How does the number of fractal aggregates decay under free-molecular collisions?

I am modelling the alumina powder that a burner sends into an exhaust line. The primary particles keep their size and stick together into aggregates of fractal dimension Df = 2.1, and I treat the collisions as free-molecular. For spheres that coalesce, the number concentration falls as N ∝ t^(−6/5). What replaces the exponent 6/5 for aggregates? I would like to see it derived in two independent ways, with the assumptions of each, so that the answer does not rest on a self-similar size distribution alone.

Answer

For aggregates that collide with the full geometric cross-section of their outer radii, the collision kernel is homogeneous of degree h, and the number concentration decays at long times with an exponent z:

    h = 2/Df − 1/2,
    N ∝ t^(−z),   z = 1/(1 − h) = 2Df/(3Df − 4).     (1)

Df = 3 gives h = 1/6 and z = 6/5. Your Df = 2.1 gives h = 0.452 and z = 1.83. The first derivation below separates variables with a similarity form, for 2 ≤ Df ≤ 3. The second traps N between two power laws by inequalities among moments, for 2 < Df ≤ 3, and assumes no shape for the distribution at late times.

1. The model and its kernel

Both derivations start from four premises.

(P1) The primaries are identical spheres of radius a and mass m₁. Their number per unit volume, φ, counted over all aggregates, is constant, as is the temperature T. The aerosol is spatially uniform, with no new particles, sintering, break-up or wall loss. The time t is the residence time of a parcel of gas.

(P2) An aggregate of k primaries has mass k·m₁ and collision radius R_k = a·k^(1/Df), with one Df for all sizes. Two aggregates have the collision cross-section π(R_i + R_j)².

(P3) Aggregates have Maxwellian velocities. During an encounter they fly straight, keep their orientation and exert no force on each other before contact. Every contact sticks.

(P4) Collisions are binary, and the colliding partners are uncorrelated.

The kernel K(i,j) is the cross-section times the mean relative speed. For two Maxwellian populations that speed is √(8k_B·T/(πμ)), where k_B is Boltzmann's constant and the reduced mass μ obeys 1/μ = (1/i + 1/j)/m₁. With the abbreviation γ = 2/Df,

    K(i,j) = K₀·κ(i,j),   K₀ = a²·√(8πk_B·T/m₁),
    κ(i,j) = (i^(γ/2) + j^(γ/2))²·√(1/i + 1/j).     (2)

Multiplying both sizes by λ multiplies the area by λ^γ and the speed by λ^(−1/2), so

    κ(λi, λj) = λ^h·κ(i,j),   h = γ − 1/2.     (3)

Premise (P2) restricts Df. When two aggregates touch, some primary of one touches some primary of the other. Each of the i·j pairs of primaries covers a disc of area 4πa² in the plane of impact parameters, so the cross-section cannot exceed 4πa²·i·j. For a single primary meeting an aggregate, (P2) must therefore satisfy

    (i^(1/Df) + 1)² ≤ 4i.

This holds for every i ≥ 1 if Df ≥ 2, and it is violated at large i if Df < 2. The condition h < 1 by itself would admit any Df > 4/3, but the cross-section narrows the range to 2 ≤ Df ≤ 3. There 1/6 ≤ h ≤ 1/2 and 6/5 ≤ z ≤ 2.

Let n_k be the concentration of aggregates of size k, and put c_k = n_k/φ and τ = K₀φt. By (P4) the populations obey Smoluchowski's equation,

    dc_k/dτ = ½ Σ_(i+j=k) κ(i,j)·c_i·c_j − c_k Σ_j κ(k,j)·c_j.     (4)

The first term makes size k from smaller pairs, with ½ so that each pair is counted once. The second removes size k by collision with anything. Define the moments M_p = Σ_k k^p·c_k. Then M₁ = 1 and M₀ = N/φ, and the mean number of primaries per aggregate is s = 1/M₀.

2. First derivation: separation of variables

Suppose s is large enough for the size to be treated as a continuous variable v, so that the sums in (4) become integrals. Suppose also that the distribution keeps one shape ψ while its scale s(τ) grows:

    c(v,τ) = s^(−2)·ψ(x),   x = v/s,
    ∫ψ dx = ∫xψ dx = 1.     (5)

Integrals run from 0 to ∞ unless limits are given. The factor s^(−2) is fixed by conservation of primaries: it makes ∫v·c dv = 1 at every time. The normalisation of ψ then gives ∫c dv = 1/s, as required.

At fixed v, the left side of (4) is

    ∂c/∂τ = −s^(−3)·(ds/dτ)·(2ψ + xψ′).

On the right side, the two factors c give s^(−4), the integration over the partner's size gives s, and the kernel gives s^h by (3). The right side is thus s^(h−3)·Q(x), with

    Q(x) = ½ ∫₀ˣ κ(y, x−y)·ψ(y)·ψ(x−y) dy − ψ(x) ∫κ(x,y)·ψ(y) dy.

Equating the two sides,

    −s^(−h)·(ds/dτ)·(2ψ + xψ′) = Q(x).     (6)

The factor s^(−h)·ds/dτ depends on time and not on x, while everything else depends on x and not on time. That factor is therefore a constant.

To find it, integrate (6) over x, assuming that xψ vanishes at both ends. Integration by parts gives ∫xψ′ dx = −1, so the bracket integrates to 1. On the right define

    α = ∫∫κ(x,y)·ψ(x)·ψ(y) dx dy,     (7)

and assume it finite. With x − y as a new variable, the gain term of Q integrates to α/2. The loss term integrates to −α. Hence

    ds/dτ = (α/2)·s^h.     (8)

Because h < 1, this integrates from a starting size s₀ at τ = 0 to

    s^(1−h) = s₀^(1−h) + (1 − h)·ατ/2.

Now put N = φ/s, N₀ = φ/s₀ and z = 1/(1 − h):

    N(t) = N₀·(1 + t/t₀)^(−z),
    t₀ = 2z·s₀^(1−h)/(αK₀φ).     (9)

For t ≫ t₀ the starting size drops out:

    N ≈ φ^(1−z)·(αK₀t/(2z))^(−z).     (10)

This is (1), together with its amplitude. The shape ψ enters through the single number α, which sets the time scale and leaves the exponent unchanged. The radius of an aggregate of mean size, R = a·s^(1/Df), grows at long times as t^(z/Df) = t^(2/(3Df−4)), which is t^(2/5) for Df = 3.

3. Second derivation: bounds on the moments

Return to the discrete equation (4) and drop the similarity form. Take 2 < Df ≤ 3 and start from single primaries, so that M_p = 1 at τ = 0 for every p. Consider a solution whose moments up to order 2 are finite and may be differentiated term by term.

Multiply (4) by k^p and sum. Each collision removes sizes i and j and makes size i + j, so

    dM_p/dτ = ½ ΣΣ [(i+j)^p − i^p − j^p]·κ(i,j)·c_i·c_j.     (11)

For p = 1 the bracket vanishes, which confirms M₁ = 1. Two tools turn (11) into closed inequalities.

The first is Hölder's inequality. For non-negative c_k and 0 ≤ θ ≤ 1,

    M_p ≤ (M_q)^θ·(M_r)^(1−θ)   when p = θq + (1 − θ)r.     (12)

The second is a pair of bounds on the kernel:

    g ≤ κ ≤ 4g,   g(i,j) = i^γ·j^(−1/2) + j^γ·i^(−1/2).     (13)

For the lower bound, the squared bracket in (2) is at least i^γ + j^γ, and the square root exceeds both i^(−1/2) and j^(−1/2). For the upper bound, the squared bracket is at most 2(i^γ + j^γ), and the square root is at most i^(−1/2) + j^(−1/2). Their product is 2(g + i^h + j^h). This is at most 4g, because

    g − i^h − j^h = (i^γ − j^γ)·(j^(−1/2) − i^(−1/2)) ≥ 0.

In this section z is an abbreviation for 1/(1 − h), with no meaning yet as a decay exponent. Put also ε = 1 − γ = 1/2 − h. For Df > 2 we have ε > 0 and z < 2, and direct substitution gives

    1 − z/2 = zε.     (14)

Step 1: the moment of order h falls at least as fast as 1/τ.

Take p = h in (11), and label a pair so that j ≤ i. Since 0 < h < 1, the increment (i+j)^h − i^h decreases as i grows, so it is largest at i = j. Therefore

    i^h + j^h − (i+j)^h ≥ (2 − 2^h)·j^h.

By (13), κ ≥ i^γ·j^(−1/2) ≥ i^h. The product of these two bounds is (2 − 2^h)·i^h·j^h. It is symmetric in i and j, so it holds for either ordering, and the double sum factorises:

    dM_h/dτ ≤ −b·(M_h)²,   b = 1 − 2^(h−1).

Thus 1/M_h grows at a rate of at least b from its initial value 1. With u = 1 + bτ,

    M_h ≤ 1/u.     (15)

Step 2: a bound on the moment of order 1/2.

Use (12) with q = h, r = 1 and θ = z/2. This θ lies between 0 and 1, and it gives p = 1 − z(1 − h)/2 = 1/2. Since M₁ = 1,

    M_(1/2) ≤ (M_h)^(z/2) ≤ u^(−z/2).     (16)

Step 3: the second moment is bounded above, and so N is bounded below.

For p = 2 the bracket in (11) equals 2ij. With κ ≤ 4g,

    dM₂/dτ ≤ 8·M_(1+γ)·M_(1/2).

Inequality (12) with q = 2, r = 1 and θ = γ gives M_(1+γ) ≤ M₂^γ. Insert this and (16), and multiply by ε·M₂^(−γ):

    d(M₂^ε)/dτ ≤ 8ε·u^(−z/2).

Integrate, using dτ = du/b and (14):

    M₂^ε ≤ 1 + A·(u^(zε) − 1) ≤ A·u^(zε),   A = 8/(bz).     (17)

The last inequality holds because b < 1/2 and z < 2 make A > 1. The Cauchy–Schwarz inequality gives 1 = M₁² ≤ M₀·M₂, and so

    M₀ ≥ A^(−1/ε)·u^(−z).     (18)

Step 4: N is bounded above.

For p = 0 the bracket in (11) equals −1. With κ ≥ g,

    dM₀/dτ ≤ −M_γ·M_(−1/2).

Both factors need lower bounds. Inequality (12) with q = γ, r = 2 and θ = 1/(1 + ε) has p = 1. It gives M_γ ≥ M₂^(−ε), and by (17) this is at least u^(−zε)/A. Inequality (12) with q = −1/2, r = 1 and θ = 2/3 has p = 0. It gives M_(−1/2) ≥ M₀^(3/2). Together,

    d(M₀^(−1/2))/dτ ≥ ½·u^(−zε)/A.

By (14), 1 − zε = z/2. Integrating, and using Abz = 8,

    M₀^(−1/2) ≥ 1 + (u^(z/2) − 1)/8 ≥ u^(z/2)/8.

Invert and square this, and combine it with (18):

    A^(−1/ε)·(1 + bτ)^(−z) ≤ N/φ ≤ 8²·(1 + bτ)^(−z).     (19)

The two bounds carry the same power of time, and their coefficients are constants. Take logarithms and divide by ln τ:

    ln(N/φ)/ln τ → −z = −1/(1 − h)   as τ → ∞.

This is the exponent of (1) again. Equation (19) also says that N·t^z stays between two positive constants at long times, which excludes a logarithmic factor multiplying the power law.

4. What each route assumes

Both routes use (P1) to (P4), and hence the kernel (2) and the rate equation (4). Their agreement checks the passage from that equation to the exponent. It does not check the premises, and the limit of long times is a statement about that equation.

The similarity route adds a continuous size variable and the existence of a shape ψ that solves (6), with finite α and with xψ vanishing at both ends. It also assumes that the aerosol has this shape from the chosen time origin onwards; it does not prove that other distributions approach it. From the kernel it takes the homogeneity (3) and the condition h < 1, so it includes Df = 2. In return it gives the whole curve (9), with the amplitude expressed through α.

The moment route keeps the sizes discrete and assumes no late-time shape. It adds a start from single primaries and the validity of (11) up to order 2. It needs Df > 2, because the constant in (18) contains 1/ε. From the kernel it takes the bounds (13), and it does not use homogeneity itself. A sticking probability that varies with size between fixed positive limits therefore changes the constants in the four steps and leaves z the same.

The moment route also limits the width of the distribution. The ratio of the mass-weighted mean size M₂ to the number-weighted mean size 1/M₀ is M₀·M₂, and by (17) and (19) it stays below 8²·A^(1/ε) at all times. The route does not fix the amplitude: at Df = 2.1 the lower coefficient in (19) is 1.0 × 10⁻²⁴, against 64 for the upper one.

5. A model alumina aerosol after the burner

Take a gas at 1200 K and 10 kPa that carries 0.1 g/m³ of powder with Df = 2.1. Assume primaries of radius 2 nm and density 4000 kg/m³, and an assumed mean size s₀ = 10 at t = 0. The results below belong to this model. Its constants are

    m₁ = 1.34 × 10⁻²² kg,   φ = 7.46 × 10¹⁷ m⁻³,   K₀ = 2.23 × 10⁻¹⁶ m³/s.

To evaluate α, assume the shape ψ = e^(−x). It meets both normalisations in (5), and it serves here as a trial shape in (7), with no claim that it solves (6). Substitute x = rw and y = r(1 − w), so that dx dy = r dr dw. By (3) the integral over r is Γ(2 + h). Expanding the square in κ(w, 1−w) turns the integral over w into Euler beta functions B:

    α = 2Γ(2 + h)·[B(1 + h, 1/2) + B(1/Df + 1/2, 1/Df + 1/2)] = 6.82.

Equation (9) then has t₀ = 11.4 ms. For comparison, Df = 3 makes R_k the radius of a sphere with the volume of k primaries, which is the coalescing case. With the same inputs and trial shape it has α = 7.00 and t₀ = 14.0 ms.

    t (ms)    N (m⁻³)    s    R (nm)    s for Df = 3
    0    7.46 × 10¹⁶    10    5.99    10
    20    1.17 × 10¹⁶    63.8    14.5    28.9
    40    4.75 × 10¹⁵    157    22.2    50.4
    80    1.66 × 10¹⁵    450    36.7    97.9

By (9), the slope of ln N against ln t is −z·t/(t + t₀). At 80 ms it is −1.60, on its way to −1.83. The limiting exponent of the radius is 0.870. By (10), halving φ through dilution before t = 0, at the same temperature, multiplies the late-time N by 2^(z−1) = 1.77: the diluted gas holds more aggregates per unit volume, each of them smaller.

Aggregates with Df = 2.1 fall in number faster than coalescing spheres, as the plot of (9) shows for the undiluted aerosol, with the same φ, K₀, s₀ = 10 and trial shape in both cases. Each curve approaches its long-time power law (10) from below once t is well past t₀, and these straight lines have the slopes −1.83 and −6/5. At 80 ms the spheres are already 4.6 times as numerous as the aggregates.

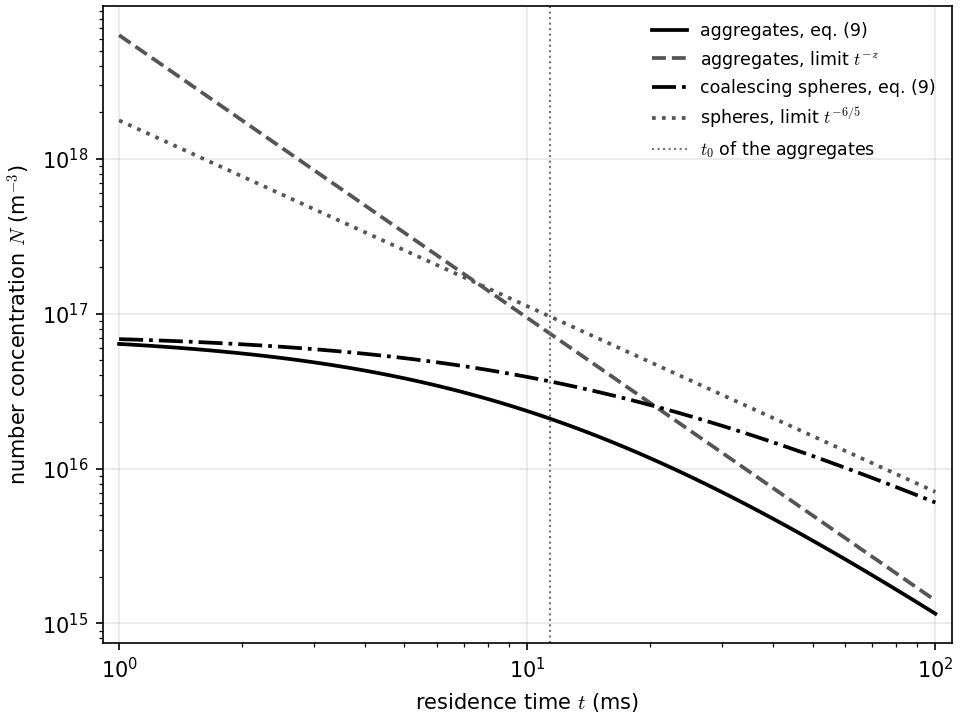

The straight flight in (P3) can be checked within the model. Let the gas molecules have mass 28 amu and an assumed hard-sphere diameter d of 0.4 nm. At pressure P their mean free path k_B·T/(√2·πd²P) is 2330 nm, or 64 times the last radius in the table. Assume specular reflection from a sphere of radius R, so that Epstein's free-molecular friction coefficient applies:

    f = (4π/3)·R²·ρ_g·c_g,

where ρ_g is the gas density and c_g the mean molecular speed. An aggregate of mass m = s·m₁ loses its velocity over the time m/f. Its persistence length is therefore ℓ = (m/f)·√(8k_B·T/(πm)), and straight flight across an encounter requires ℓ to be large compared with the diameter 2·R.

At 80 ms the ratio ℓ/(2·R) is 4.6. It scales as s^(1/2 − 3/Df), so it is larger at all earlier times. It would reach 1 at s = 2300, which (9) places at t = 0.21 s. For this model aerosol, (9) is to be used at times short compared with that, and its exponent is z = 1.83.